# Appendix: Dipole repulsion of equal adsorbates on a metal

Two equal adsorbates on a metal, each with the moment $p$ that the work-function change assigns to it, repel at large lateral separation $R$ with the energy $2p^2/(4\pi\varepsilon_0R^3)$. Two parallel free dipoles of the same moment, standing side by side, repel with half of this energy. The derivation below obtains both results from electrostatics, fixes the meaning of $p$, and bounds the error of the large-distance form.

## 1. Premises and conventions

1. The metal is a grounded perfect conductor that fills the half-space $z<0$. Its surface $z=0$ is the image plane. The half-space $z>0$ is vacuum.
2. Each adsorbate is a point charge $q$ at height $d>0$ above the image plane. Section 8 replaces the point charge by an extended charge distribution.
3. The adsorbates are rigid: $q$ and $d$ depend neither on $R$ nor on the number of adsorbates.
4. The electrostatic potential $\varphi$ is zero in the conductor and tends to zero far away from a finite set of adsorbates.
5. The elementary charge is $e>0$, so an electron has the charge $-e$. SI units are used. A moment is positive when it points out of the metal.
6. The interaction energy $U(R)$ is the reversible work needed to bring two adsorbates from infinite lateral separation to the separation $R$ at fixed height. Positive $U$ means that work must be supplied.

The moment of one adsorbate is defined as

$$p=qd. \tag{1}$$

The distance in this definition runs from the charge to the image plane. The distance from the charge to its image is $2d$.

## 2. One adsorbate: potential and induced charge

Let the charge stand at lateral position zero, and let $\rho$ be the lateral distance from it. For $z\ge 0$ consider

$$\varphi_1(\rho,z)=\frac{q}{4\pi\varepsilon_0}\left[\frac{1}{\sqrt{\rho^2+(z-d)^2}}-\frac{1}{\sqrt{\rho^2+(z+d)^2}}\right]. \tag{2}$$

The first term is the Coulomb potential of the adsorbate. The second term is the potential of an image charge $-q$ at $z=-d$. Its source lies outside the vacuum region, so it satisfies Laplace's equation for $z>0$. At $z=0$ the two terms cancel, and far away both vanish. Equation (2) therefore satisfies Poisson's equation with the given charge and all boundary conditions. By the uniqueness theorem for the Dirichlet problem it is the potential in the vacuum.

The charge density induced on the conductor is $\sigma=-\varepsilon_0\,\partial\varphi_1/\partial z$ at $z=0$. Differentiation of Eq. (2) gives

$$\sigma(\rho)=-\frac{qd}{2\pi(\rho^2+d^2)^{3/2}}. \tag{3}$$

Its total is

$$\int_0^\infty\sigma(\rho)\,2\pi\rho\,d\rho
=-qd\left[-\frac{1}{\sqrt{\rho^2+d^2}}\right]_0^\infty=-q. \tag{4}$$

The physical charges are thus $q$ at height $d$ and a total of $-q$ at height zero. Their moment along $z$ is $qd+(-q)\cdot 0=p$, in agreement with Eq. (1). The image charge is a device for writing the potential in the vacuum; it is not a physical charge at depth $d$.

## 3. The moment from the work-function change

Now let the adsorbates form a periodic layer with one adsorbate per surface cell and $N$ adsorbates per unit area. The cell area is $1/N$. The potential of the layer is the sum of the potentials (2), centred on the adsorbates. At fixed $z$ each of them falls off as $\rho^{-3}$, so the sum over the two-dimensional lattice converges absolutely.

The average of this sum over one cell equals $N$ times the integral of $\varphi_1$ over the whole plane, because the cells shifted by all lattice vectors cover the plane once. At a height $z>d$,

$$\int\varphi_1\,dA=\frac{q}{2\varepsilon_0}\int_0^\infty\left[\frac{\rho}{\sqrt{\rho^2+(z-d)^2}}-\frac{\rho}{\sqrt{\rho^2+(z+d)^2}}\right]d\rho. \tag{5}$$

Integrated up to a radius $L$, the integral on the right is

$$\sqrt{L^2+(z-d)^2}-\sqrt{L^2+(z+d)^2}-(z-d)+(z+d).$$

The difference of the two square roots tends to zero as $L\to\infty$, and the rest is $2d$. Hence

$$\int\varphi_1\,dA=\frac{qd}{\varepsilon_0}=\frac{p}{\varepsilon_0},\qquad
\langle\varphi\rangle=\frac{Np}{\varepsilon_0}\quad(z>d). \tag{6}$$

The average does not depend on $z$ above the layer. The remaining lateral Fourier components have wave vectors $\mathbf G\ne0$. By Laplace's equation each of them is a combination of $e^{-Gz}$ and $e^{+Gz}$ for $z>d$. Since $\varphi_1$ has one sign throughout the vacuum, the magnitude of each component is at most $|\langle\varphi\rangle|$. This bound excludes the growing exponential. The components with $\mathbf G\ne0$ therefore decay, and the potential far above the layer tends to $Np/\varepsilon_0$.

The work function $\Phi$ is the energy needed to take an electron from the Fermi level to rest outside the layer, where the lateral components have decayed. Within the premises the adsorbates leave the interior of the conductor unchanged. The change of $\Phi$ is then the energy of the charge $-e$ in the potential step (6):

$$\Delta\Phi=-\frac{eNp}{\varepsilon_0},\qquad p=-\frac{\varepsilon_0\,\Delta\Phi}{eN}. \tag{7}$$

A positive adsorbate has $p>0$ and lowers the work function. The quantity $Np/\varepsilon_0$ is a potential step; multiplication by $-e$ turns it into the change of an electron energy.

## 4. Energy of several adsorbates

Let adsorbates $i=1,2,\dots$ have lateral separations $R_{ij}$. Denote by $V_i$ the potential at adsorbate $i$ without its own direct Coulomb potential. It contains the direct potentials of the other adsorbates and the potentials of all images, including the image of $i$ itself:

$$V_i=\frac{q}{4\pi\varepsilon_0}\left[\sum_{j\ne i}\left(\frac{1}{R_{ij}}-\frac{1}{\sqrt{R_{ij}^2+4d^2}}\right)-\frac{1}{2d}\right]. \tag{8}$$

The square root is the distance from adsorbate $i$ to the image of adsorbate $j$: the lateral distance is $R_{ij}$ and the vertical distance is $2d$.

The energy follows from a charging process at fixed positions. Let every charge be $\lambda q$, with $\lambda$ raised from 0 to 1. The problem is linear, so the potential at adsorbate $i$ is then $\lambda V_i$. Charge brought from zero potential to adsorbate $i$ in the step $d\lambda$ requires the work $q\,d\lambda\,\lambda V_i$. The charge that flows onto the grounded conductor stays at zero potential and requires no work. The total is

$$W=\sum_i qV_i\int_0^1\lambda\,d\lambda=\frac12\sum_i qV_i. \tag{9}$$

The direct self-energy of each charge has been left out. It is the same at every position and cancels in all energy differences.

Insertion of Eq. (8) into Eq. (9) gives two kinds of terms. The image of each adsorbate contributes $-q^2/(16\pi\varepsilon_0d)$ to that adsorbate's own energy. This term does not depend on the lateral positions. Each pair occurs twice in the double sum, once as $ij$ and once as $ji$, and the factor $\frac12$ reduces this to one contribution per pair. Therefore

$$W=\sum_i\left(-\frac{q^2}{16\pi\varepsilon_0d}\right)+\sum_{i<j}U(R_{ij}), \tag{10}$$

$$U(R)=\frac{q^2}{4\pi\varepsilon_0}\left[\frac1R-\frac{1}{\sqrt{R^2+4d^2}}\right]. \tag{11}$$

Since $U(R)\to0$ as $R\to\infty$, Eq. (11) is the interaction energy defined in Section 1. It is positive because the distance to the image exceeds the distance to the charge. Equation (10) also shows that the interaction energy of several rigid adsorbates is a sum over pairs.

## 5. The same energy from the force

The factor in Eq. (11) can be confirmed without the charging process. Hold one adsorbate at the origin and the other at lateral distance $R$. The lateral force on the second adsorbate comes from the first adsorbate and from the image of the first. The second adsorbate's own image lies vertically below it and exerts no lateral force. The component along the outward lateral direction is

$$F(R)=\frac{q^2}{4\pi\varepsilon_0}\left[\frac{1}{R^2}-\frac{R}{(R^2+4d^2)^{3/2}}\right]. \tag{12}$$

The factor $R/\sqrt{R^2+4d^2}$ in the second term projects the attraction by the image onto the lateral direction. The work supplied against this force in a slow approach from infinity is

$$\int_R^\infty F(R')\,dR'=\frac{q^2}{4\pi\varepsilon_0}\left[-\frac{1}{R'}+\frac{1}{\sqrt{R'^2+4d^2}}\right]_R^\infty=U(R). \tag{13}$$

The heights are fixed, so the vertical forces do no work. The charging process and the force thus give the same interaction energy.

## 6. Large separation

Set $s=4d^2/R^2$. Equation (11) becomes

$$U(R)=\frac{q^2}{4\pi\varepsilon_0R}\,f(s),\qquad f(s)=1-\frac{1}{\sqrt{1+s}}. \tag{14}$$

The function $f$ has the integral form

$$f(s)=\frac12\int_0^s\frac{dt}{(1+t)^{3/2}}. \tag{15}$$

For $t>0$ the integrand is smaller than 1. It is also a convex function of $t$ and lies above its tangent at $t=0$, which is $1-\frac32t$. Integration of these two bounds yields

$$\frac s2-\frac{3s^2}{8}<f(s)<\frac s2\qquad(s>0). \tag{16}$$

With $s=4d^2/R^2$ the upper bound is $2d^2/R^2$, and the lower bound is $2d^2/R^2-6d^4/R^4$. Multiplication by the prefactor in Eq. (14) and use of $p=qd$ give

$$U_\infty(R)\left(1-\frac{3d^2}{R^2}\right)<U(R)<U_\infty(R), \tag{17}$$

$$\boxed{U_\infty(R)=\frac{2p^2}{4\pi\varepsilon_0R^3}} \tag{18}$$

The ratio $U/U_\infty$ tends to 1 as $R/d\to\infty$. At finite $R$ the leading form overestimates the repulsion of the point charges by a fraction smaller than $3d^2/R^2$.

The charge and the height enter $U_\infty$ through their product. A measured work-function change and a known density therefore suffice to determine it. Insertion of Eq. (7) gives

$$U_\infty(R)=\frac{\varepsilon_0(\Delta\Phi)^2}{2\pi e^2N^2R^3}. \tag{19}$$

## 7. Comparison with free dipoles

A free dipole of moment $p$ is represented by a charge $q$ at $z=d$ and a charge $-q$ at $z=0$, with no conductor present. A periodic layer of such dipoles has the mean charge densities $Nq$ and $-Nq$ on two planes a distance $d$ apart. By Gauss's law the mean field between the planes has magnitude $N|q|/\varepsilon_0$, and the mean field outside them vanishes. The potential step across the layer is $Nqd/\varepsilon_0=Np/\varepsilon_0$. Equal $p$ thus means an equal potential step for the free layer and for the layer on the metal.

Two free dipoles at lateral distance $R$ have two pairs of like charges at distance $R$ and two pairs of unlike charges at distance $\sqrt{R^2+d^2}$. Their interaction energy is

$$U_{\rm free}(R)=\frac{2q^2}{4\pi\varepsilon_0}\left[\frac1R-\frac{1}{\sqrt{R^2+d^2}}\right]. \tag{20}$$

The bracket equals $f(d^2/R^2)/R$. By Eq. (16) its leading term is $d^2/(2R^3)$, so

$$U_{\rm free}(R)\simeq\frac{p^2}{4\pi\varepsilon_0R^3},\qquad
\lim_{R\to\infty}\frac{U(R)}{U_{\rm free}(R)}=2. \tag{21}$$

Lateral separation, in units of the height $d$, is varied in the plot of the energies (11) and (20), each divided by $p^2/(4\pi\varepsilon_0R^3)$ with the same $p$ and $d$. The curve for adsorbates on the metal rises towards 2 and the curve for free dipoles towards 1. Both stay below their limits at finite $R$, and the free dipoles come close to theirs at smaller separations.

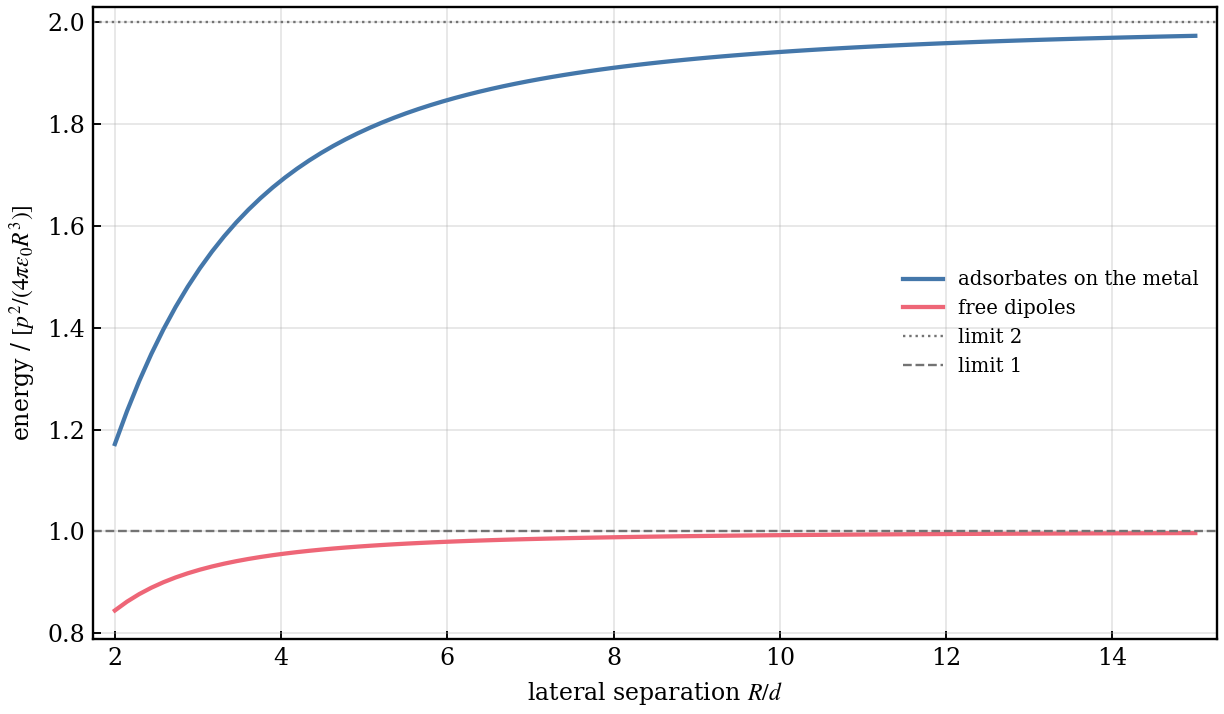

The origin of the factor 2 can be read from the potential of one adsorbate. For fixed $z$ and large $\rho$, Eq. (2) becomes

$$\varphi_1(\rho,z)\simeq\frac{2pz}{4\pi\varepsilon_0\rho^3}. \tag{22}$$

This is the potential of a free dipole of moment $2p$ at the surface. The second adsorbate, with charge $q$ at $z=d$, has the energy $q\varphi_1(R,d)\simeq2p^2/(4\pi\varepsilon_0R^3)$ in it.

The image picture leads to the same value when its energy is counted correctly. Each adsorbate and its image form a dipole of moment $q\cdot2d=2p$. If all four charges were real and the conductor were absent, the energy between the two dipoles would be

$$\frac{2q^2}{4\pi\varepsilon_0}\left[\frac1R-\frac{1}{\sqrt{R^2+4d^2}}\right]=2U(R)\simeq\frac{(2p)^2}{4\pi\varepsilon_0R^3}. \tag{23}$$

The potential of the four charges is odd in $z$, so its field energy density is even in $z$ and the two half-spaces hold equal interaction energies. With the conductor present the field in $z<0$ vanishes, and the energy of the upper half-space remains. Half of $4p^2$ is $2p^2$, which is the numerator of Eq. (18).

## 8. Extended adsorbate charge

The result does not require point charges. Let each adsorbate carry a rigid charge density $\varrho(\mathbf r)$ confined to a bounded region in $z>0$, and define

$$p=\int\varrho(\mathbf r)\,z\,d^3r. \tag{24}$$

The heights are measured from the image plane. Equation (6) applies to every charge element below the observation height, so superposition gives $\int\varphi_1\,dA=p/\varepsilon_0$ with this $p$. The Fourier coefficient for each $\mathbf G\ne0$ is now bounded by the sum of the magnitudes from the charge elements, which again excludes growth with $z$. Equation (7) therefore remains valid.

For the interaction, take an element of the first adsorbate at height $z$ and an element of the second at height $z'$, with lateral distance $\ell$ between them. The bracket in Eq. (11) is replaced by

$$\frac{1}{\sqrt{\ell^2+(z-z')^2}}-\frac{1}{\sqrt{\ell^2+(z+z')^2}}
=\frac{(z+z')^2-(z-z')^2}{2\ell^3}+O(\ell^{-5})
=\frac{2zz'}{\ell^3}+O(\ell^{-5}). \tag{25}$$

Because the adsorbates are bounded, $\ell$ differs from the separation $R$ of their reference points by a bounded amount, and $\ell^{-3}=R^{-3}+O(R^{-4})$. Integration over both charge densities factorises the leading term:

$$U(R)=\frac{2}{4\pi\varepsilon_0R^3}\left(\int\varrho\,z\,d^3r\right)^2+O(R^{-4})
=\frac{2p^2}{4\pi\varepsilon_0R^3}+O(R^{-4}). \tag{26}$$

For $p\ne0$ the leading repulsion is thus fixed by the same moment that fixes the work-function change. The internal arrangement of the charge enters at higher order in $1/R$.

## 9. Numerical illustration: a model of Na on Al(111)

The model represents sodium on Al(111) by equal positive charges above a flat conductor. The adsorbates are placed on a hexagonal lattice of spacing $a$. The assumed density is $N=$ 5 × 10¹³ cm$^{-2}$, the assumed lowering of the work function at this density is 0.6 eV, and the assumed height above the image plane is $d=$ 0.15 nm. The results are those of the model.

Equation (7), with $\Delta\Phi$ negative, gives the moment

$$p=\frac{\varepsilon_0|\Delta\Phi|}{eN},$$

which is 3.19 D. With the assumed height, the charge $q=p/d$ is 0.442 $e$.

The lattice vectors $a(1,0)$ and $a(\frac12,\frac{\sqrt3}{2})$ span a cell of area $\sqrt3a^2/2$. This area equals $1/N$, so

$$a=\sqrt{\frac{2}{\sqrt3\,N}},$$

which is 1.52 nm. Setting $R=a$ in Eqs. (11), (18) and (21) gives the energies of one nearest-neighbour pair:

| Expression | Energy (meV) |
|---|---|
| Adsorbates on the metal, leading form $2p^2/(4\pi\varepsilon_0a^3)$ | 3.61 |
| Adsorbates on the metal, point-charge form (11) | 3.51 |
| Free dipoles of the same moment, leading form $p^2/(4\pi\varepsilon_0a^3)$ | 1.80 |

The point-charge form lies below the leading form by 2.83 %, within the bound $3d^2/a^2$ of 2.92 % from Eq. (17). At 300 K the thermal energy $k_BT$ is 25.9 meV, and the leading pair repulsion is 0.140 of it. The use of the free-dipole formula with the moment from the work function would halve this repulsion.